\section*{Time lag of lanthanum diffusing through a hafnium oxide film}

\textbf{Lecturer.} Here is the problem. A cap containing La lies on a crystallised HfO$_2$ film of thickness $L=4$ nm, which lies on SiO$_2$ over a silicon substrate. The coordinate $x$ runs from the cap, on the gate side at $x=0$, to the SiO$_2$ interface at $x=L$. Film and interface hold no La at $t=0$, when an anneal at constant temperature begins. We treat a model film: all the parameters in the following list are assumed, and the results are the model's.

\begin{itemize}
\item La moves along identical straight grain boundaries that cross the film and occupy a fraction $f=0.05$ of its area. The grains take up none, and La in transit is neutral.
\item The effective grain-boundary diffusivity, defined by Fick's law per unit area of boundary cross-section, is $D=10^{-14}\ \mathrm{cm^2\,s^{-1}}$, independent of concentration, position and time.
\item The cap holds the concentration in the boundaries at $c_0=4 \times 10^{21}\ \mathrm{cm^{-3}}$ at $x=0$.
\item The interface offers $N_s=2 \times 10^{14}\ \mathrm{cm^{-2}}$ sites and is a perfect sink until they are full. Captured atoms spread evenly over it.
\item Each captured atom forms a dipole, with charge $-e$ on the gate side and $+e$ on the substrate side, where $e$ is the elementary charge. The charges are $d=0.1$ nm apart in a medium of assumed relative permittivity $\varepsilon_i=10$.
\end{itemize}

Find (a) the dose $N(t)$ captured per unit area, its late-time form and the time lag; (b) the rate at which the flat-band voltage shifts, and the interval in which the shift is linear in time; (c) the anneal time for a shift of $-150$ mV; (d) the shift that the same anneal gives with a film of $4.4$ nm.

\subsection*{(a) Dose and time lag}

\textbf{Student.} I object before we start. The La uses a fraction $f$ of the area, so the diffusivity of the film should be $fD$.

\textbf{Lecturer.} Apply the same factor to the stored atoms. If $c(x,t)$ is the concentration in a boundary, the concentration averaged over the film is $C=fc$. The flux per unit area of film, counted positive along $+x$, is $J=-fD\,\partial c/\partial x=-D\,\partial C/\partial x$. Conservation of atoms, $\partial C/\partial t=-\partial J/\partial x$, then gives
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad C(0,t)=C_0,\quad C(L,t)=0,\quad C(x,0)=0 .
\label{eq:diffusion}
\end{equation}
The fraction $f$ has left the differential equation and appears in the boundary value, $C_0=fc_0=2.00 \times 10^{20}\ \mathrm{cm^{-3}}$.

\textbf{Student.} Then the profile is the straight line $C_0(1-x/L)$, the flux is $J_\infty=DC_0/L$, and the dose is $J_\infty t$. What is left to solve?

\textbf{Lecturer.} Your profile meets both boundary conditions, but it is not empty at $t=0$. Subtract it from $C$. The difference obeys the diffusion equation and vanishes at both faces, so it is a sum of modes $\sin(n\pi x/L)\exp(-n^2\pi^2Dt/L^2)$ with $n=1,2,\dots$ At $t=0$ it must cancel your straight line, whose sine coefficients are
\begin{equation}
\frac{2}{L}\int_0^L C_0\left(1-\frac{x}{L}\right)\sin\frac{n\pi x}{L}\,dx=\frac{2C_0}{n\pi}.
\end{equation}
With the dimensionless time $\tau=Dt/L^2$, the solution is therefore
\begin{equation}
C(x,t)=C_0\left[1-\frac{x}{L}-\frac{2}{\pi}\sum_{n=1}^{\infty}\frac{1}{n}\sin\frac{n\pi x}{L}\,\exp(-n^2\pi^2\tau)\right].
\label{eq:profile}
\end{equation}

\textbf{Student.} The dose is the time integral of the flux at $x=L$, and differentiating your series gives
\begin{equation}
J(L,t)=J_\infty\left[1+2\sum_{n=1}^{\infty}(-1)^n\exp(-n^2\pi^2\tau)\right].
\end{equation}
At $t=0$ those terms do not tend to zero. I do not trust a term-by-term integral that starts where the series diverges.

\textbf{Lecturer.} We can reach the dose without it. Define the first moment of the profile, $M(t)=\int_0^L xC\,dx$. For $t>0$, use Eq.~\eqref{eq:diffusion} and integrate by parts:
\begin{equation}
\frac{dM}{dt}=D\left[x\frac{\partial C}{\partial x}-C\right]_0^L=D\,[C_0-C(L,t)]-L\,J(L,t).
\label{eq:moment}
\end{equation}
The sink makes $C(L,t)=0$, and the empty film makes $M(0)=0$. Integrating over time and dividing by $L$ gives
\begin{equation}
N(t)=\int_0^t J(L,t')\,dt'=J_\infty t-\frac{M(t)}{L}.
\label{eq:balance}
\end{equation}
Now we need the profile at the final time alone, where the series in Eq.~\eqref{eq:profile} converges uniformly. The two integrals that enter $M$ are
\begin{equation}
\int_0^L x\left(1-\frac{x}{L}\right)dx=\frac{L^2}{6},\qquad
\int_0^L x\sin\frac{n\pi x}{L}\,dx=\frac{(-1)^{n+1}L^2}{n\pi}.
\end{equation}
Inserting them in Eq.~\eqref{eq:balance} yields
\begin{equation}
N(t)=J_\infty t-\frac{C_0L}{6}+R(t),\qquad
R(t)=\frac{2C_0L}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}\exp(-n^2\pi^2\tau).
\label{eq:dose}
\end{equation}
At $t=0$ the sum equals $\pi^2/12$, so $R(0)=C_0L/6$ and $N(0)=0$, as required. At late times $R$ decays, and the dose approaches the line
\begin{equation}
N_{\mathrm{lin}}(t)=\frac{DC_0}{L}\,(t-t_L),\qquad t_L=\frac{L^2}{6D}.
\label{eq:line}
\end{equation}
The time lag $t_L$ is the intercept of this line on the time axis. With our data,
\begin{equation}
t_L=\frac{(4.00 \times 10^{-7}\ \mathrm{cm})^2}{6\,(10^{-14}\ \mathrm{cm^2\,s^{-1}})}=2.67\ \mathrm{s},
\end{equation}
\begin{equation}
J_\infty=\frac{(10^{-14}\ \mathrm{cm^2\,s^{-1}})(2.00 \times 10^{20}\ \mathrm{cm^{-3}})}{4.00 \times 10^{-7}\ \mathrm{cm}}=5.00 \times 10^{12}\ \mathrm{cm^{-2}\,s^{-1}}.
\end{equation}
The boundary fraction $f$ scales the slope through $C_0$ and leaves the lag unchanged.

\textbf{Student.} The six looks wrong. The steady profile stores $C_0L/2$ atoms per unit area. Supplying them at the rate $J_\infty$ takes $L^2/(2D)$, three times your lag.

\textbf{Lecturer.} That estimate assumes that the entrance flux is $J_\infty$ from the start. At $x=0$ every mode of Eq.~\eqref{eq:profile} steepens the gradient, so the entrance flux exceeds $J_\infty$. The dose that has entered is the captured dose plus the stored amount, and at late times
\begin{equation}
N_{\mathrm{in}}=N+\int_0^L C\,dx\;\simeq\;J_\infty t-\frac{C_0L}{6}+\frac{C_0L}{2}=J_\infty t+\frac{C_0L}{3}.
\end{equation}
Two thirds of the stored amount come from extra inflow at the cap. The remaining third, $C_0L/6=1.33 \times 10^{13}\ \mathrm{cm^{-2}}$, is missing from the outflow, and dividing it by $J_\infty$ gives $t_L$.

\textbf{Student.} Your line is still negative for $t<t_L$. Am I to read that as no La arriving until $t_L$?

\textbf{Lecturer.} No, at those times you must keep $R$. Its terms alternate in sign and decrease in magnitude to zero, so the sum lies between zero and its first term:
\begin{equation}
0<R(t)<\frac{2C_0L}{\pi^2}\exp\left(-\frac{\pi^2t}{6t_L}\right).
\label{eq:bound}
\end{equation}
The dose thus lies above the line and approaches it exponentially. At $t=t_L$, where the line is zero, Eq.~\eqref{eq:dose} gives $N=3.12 \times 10^{12}\ \mathrm{cm^{-2}}$.

The bound also tells us what ``late'' means. At $t=3t_L$ the line has reached $C_0L/3$. From then on the line grows while the bound falls, so
\begin{equation}
\frac{N-N_{\mathrm{lin}}}{N_{\mathrm{lin}}}<\frac{6}{\pi^2}\exp\left(-\frac{\pi^2}{2}\right)\approx 0.44\,\%\qquad\text{for } t\ge 3t_L .
\label{eq:relative}
\end{equation}

How soon does the dose join its late-time line? The plot compares the full series of Eq.~\eqref{eq:dose} with $N_{\mathrm{lin}}$ and with your first estimate $J_\infty t$, for $L=4$ nm, $D=10^{-14}\ \mathrm{cm^2\,s^{-1}}$ and $C_0=2.00 \times 10^{20}\ \mathrm{cm^{-3}}$. The dose is already rising when the line crosses zero at $t_L=2.67$ s, and by $3t_L=8$ s the two have practically merged, running parallel to $J_\infty t$ but below it by $C_0L/6=1.33 \times 10^{13}\ \mathrm{cm^{-2}}$.

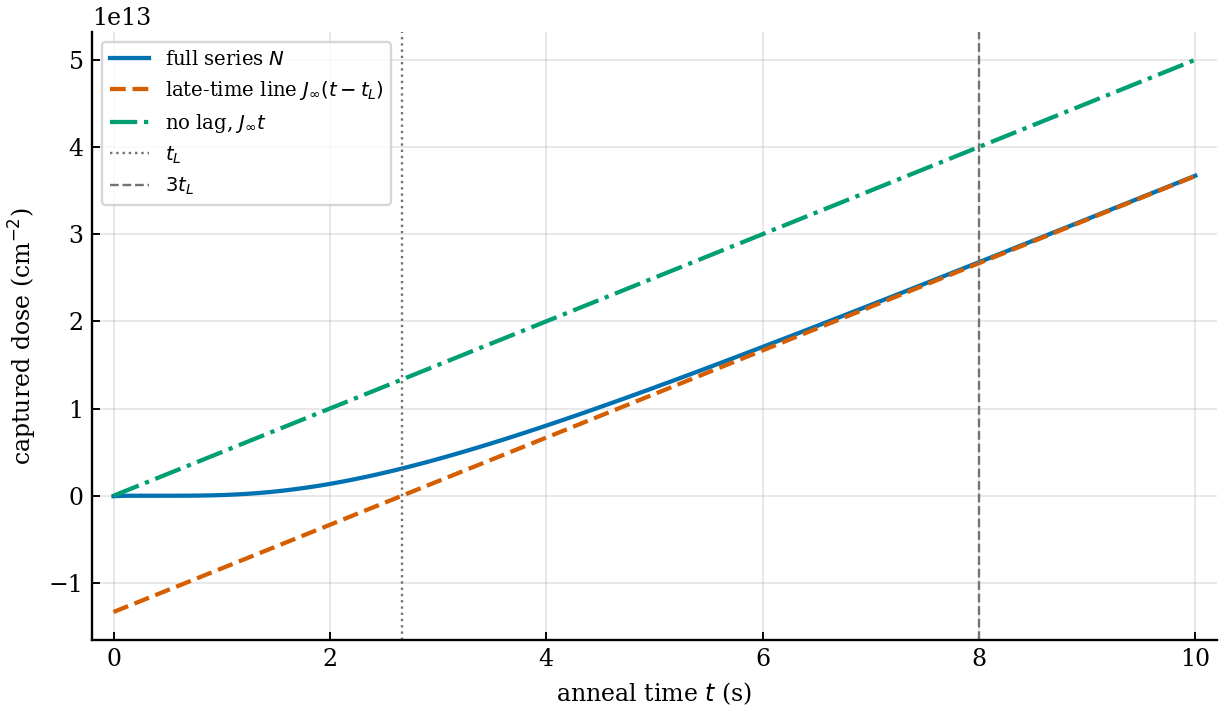

\subsection*{(b) The dipole shift}

\textbf{Student.} Each dipole is neutral. Why should the gate voltage notice it, and what fixes the sign?

\textbf{Lecturer.} The dipoles form two sheets, with charge per unit area $-eN$ on the gate side and $+eN$ on the substrate side. By Gauss's law they add no field outside the pair, while between the sheets they add $E_x=-eN/(\varepsilon_0\varepsilon_i)$, with $\varepsilon_0$ the vacuum permittivity. At flat band the field in the silicon is zero both with and without the dipoles. The potential of the gate relative to the substrate must therefore change by the integral of this added field from gate to substrate:
\begin{equation}
\Delta V_{\mathrm{FB}}=\int E_x\,dx=-\kappa N,\qquad \kappa=\frac{ed}{\varepsilon_0\varepsilon_i}.
\label{eq:shift}
\end{equation}
The negative sign follows from the assumed orientation. The coefficient is
\begin{equation}
\kappa=\frac{(1.60 \times 10^{-19}\ \mathrm{C})(1.00 \times 10^{-10}\ \mathrm{m})}{(8.85 \times 10^{-12}\ \mathrm{F\,m^{-1}})(10)}=1.81 \times 10^{-19}\ \mathrm{V\,m^2}=1.81 \times 10^{-15}\ \mathrm{V\,cm^2}.
\end{equation}
Combining Eqs.~\eqref{eq:line} and \eqref{eq:shift} gives the late-time shift,
\begin{equation}
\Delta V_{\mathrm{FB}}\simeq-\kappa J_\infty\,(t-t_L),\qquad \kappa J_\infty=9.05\ \mathrm{mV\,s^{-1}}.
\label{eq:ramp}
\end{equation}
Its magnitude rises linearly, with the same lag as the dose. The table compares the line with the full series of Eq.~\eqref{eq:dose}, and its last column uses the full series.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & $N_{\mathrm{lin}}$ (cm$^{-2}$) & $N$ (cm$^{-2}$) & $\Delta V_{\mathrm{FB}}$ (mV)\\
\hline
$2$ & $-3.33 \times 10^{12}$ & $1.36 \times 10^{12}$ & $-2.46$\\
$4$ & $6.67 \times 10^{12}$ & $8.04 \times 10^{12}$ & $-14.6$\\
$8$ & $2.67 \times 10^{13}$ & $2.68 \times 10^{13}$ & $-48.5$\\
$16$ & $6.67 \times 10^{13}$ & $6.67 \times 10^{13}$ & $-121$\\
$32$ & $1.47 \times 10^{14}$ & $1.47 \times 10^{14}$ & $-265$\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} You need late times for the line, but the interface has a finite number of sites. They could be full before your line applies.

\textbf{Lecturer.} They could, so we must check. The constant slope came from setting $C(L,t)=0$ in Eq.~\eqref{eq:moment}, which our premise allows while $N<N_s$. An interval with the accuracy of Eq.~\eqref{eq:relative} exists if $N(3t_L)<N_s$. Here $N(3t_L)=2.68 \times 10^{13}\ \mathrm{cm^{-2}}$, which is below $N_s$. Setting $N_{\mathrm{lin}}=N_s$ gives the time at which the sites fill:
\begin{equation}
t_s\simeq t_L+\frac{N_s}{J_\infty}=2.67\ \mathrm{s}+40\ \mathrm{s}=42.7\ \mathrm{s}.
\end{equation}
The shift is linear, to that accuracy, from $3t_L=8$ s to $t_s$. At the end of this interval it has reached $-\kappa N_s=-362$ mV.

\subsection*{(c) The anneal time}

\textbf{Student.} Then the target shift needs the dose
\begin{equation}
N_*=\frac{0.150\ \mathrm{V}}{1.81 \times 10^{-15}\ \mathrm{V\,cm^2}}=8.29 \times 10^{13}\ \mathrm{cm^{-2}},
\end{equation}
which fills $41.4\,\%$ of the sites. The steady flux delivers that in $N_*/J_\infty=16.6$ s. By then the transient has decayed, so why can I not drop the lag?

\textbf{Lecturer.} The term $R$ decays, but the constant $-C_0L/6$ in Eq.~\eqref{eq:dose} stays. Stopping at your time gives a shift of $-126$ mV. Its magnitude falls short by $\kappa J_\infty t_L=\kappa C_0L/6=24.1$ mV, an amount independent of $D$. The anneal must last
\begin{equation}
t_*=t_L+\frac{N_*}{J_\infty}=2.67\ \mathrm{s}+16.58\ \mathrm{s}=19.25\ \mathrm{s}.
\end{equation}
This time lies between $3t_L$ and $t_s$. At $t_*$ the bound of Eq.~\eqref{eq:bound}, multiplied by $\kappa$, limits the error in the shift from omitting $R$ to about $2.0 \times 10^{-4}$ mV.

\subsection*{(d) The thicker film}

\textbf{Student.} The flux goes as $1/L$. For $L'=4.4$ nm I would scale the shift by $L/L'$ and lose $9.09\,\%$ of it.

\textbf{Lecturer.} That accounts for the slope, but the lag also grows, as $L^2$. Differentiating $N_{\mathrm{lin}}=DC_0t/L-C_0L/6$ at fixed $t>t_L$ gives
\begin{equation}
\frac{\partial\ln N_{\mathrm{lin}}}{\partial\ln L}=-\frac{t+t_L}{t-t_L},
\end{equation}
which is $-1.32$ at $t_*$, whereas your scaling corresponds to $-1$. For the thicker film the lag is $t_L'=3.23$ s and the steady flux is $J_\infty'=4.55 \times 10^{12}\ \mathrm{cm^{-2}\,s^{-1}}$. The time $t_*$ still exceeds $3t_L'$, and the dose $J_\infty'(t_*-t_L')=7.28 \times 10^{13}\ \mathrm{cm^{-2}}$ is below $N_s$, so Eq.~\eqref{eq:ramp} applies with the new values:
\begin{equation}
\Delta V_{\mathrm{FB}}'\simeq-(1.81 \times 10^{-15}\ \mathrm{V\,cm^2})(7.28 \times 10^{13}\ \mathrm{cm^{-2}})=-132\ \mathrm{mV}.
\end{equation}
In this model, a film thicker by $10\,\%$ loses $12.2\,\%$ of the shift in the same anneal.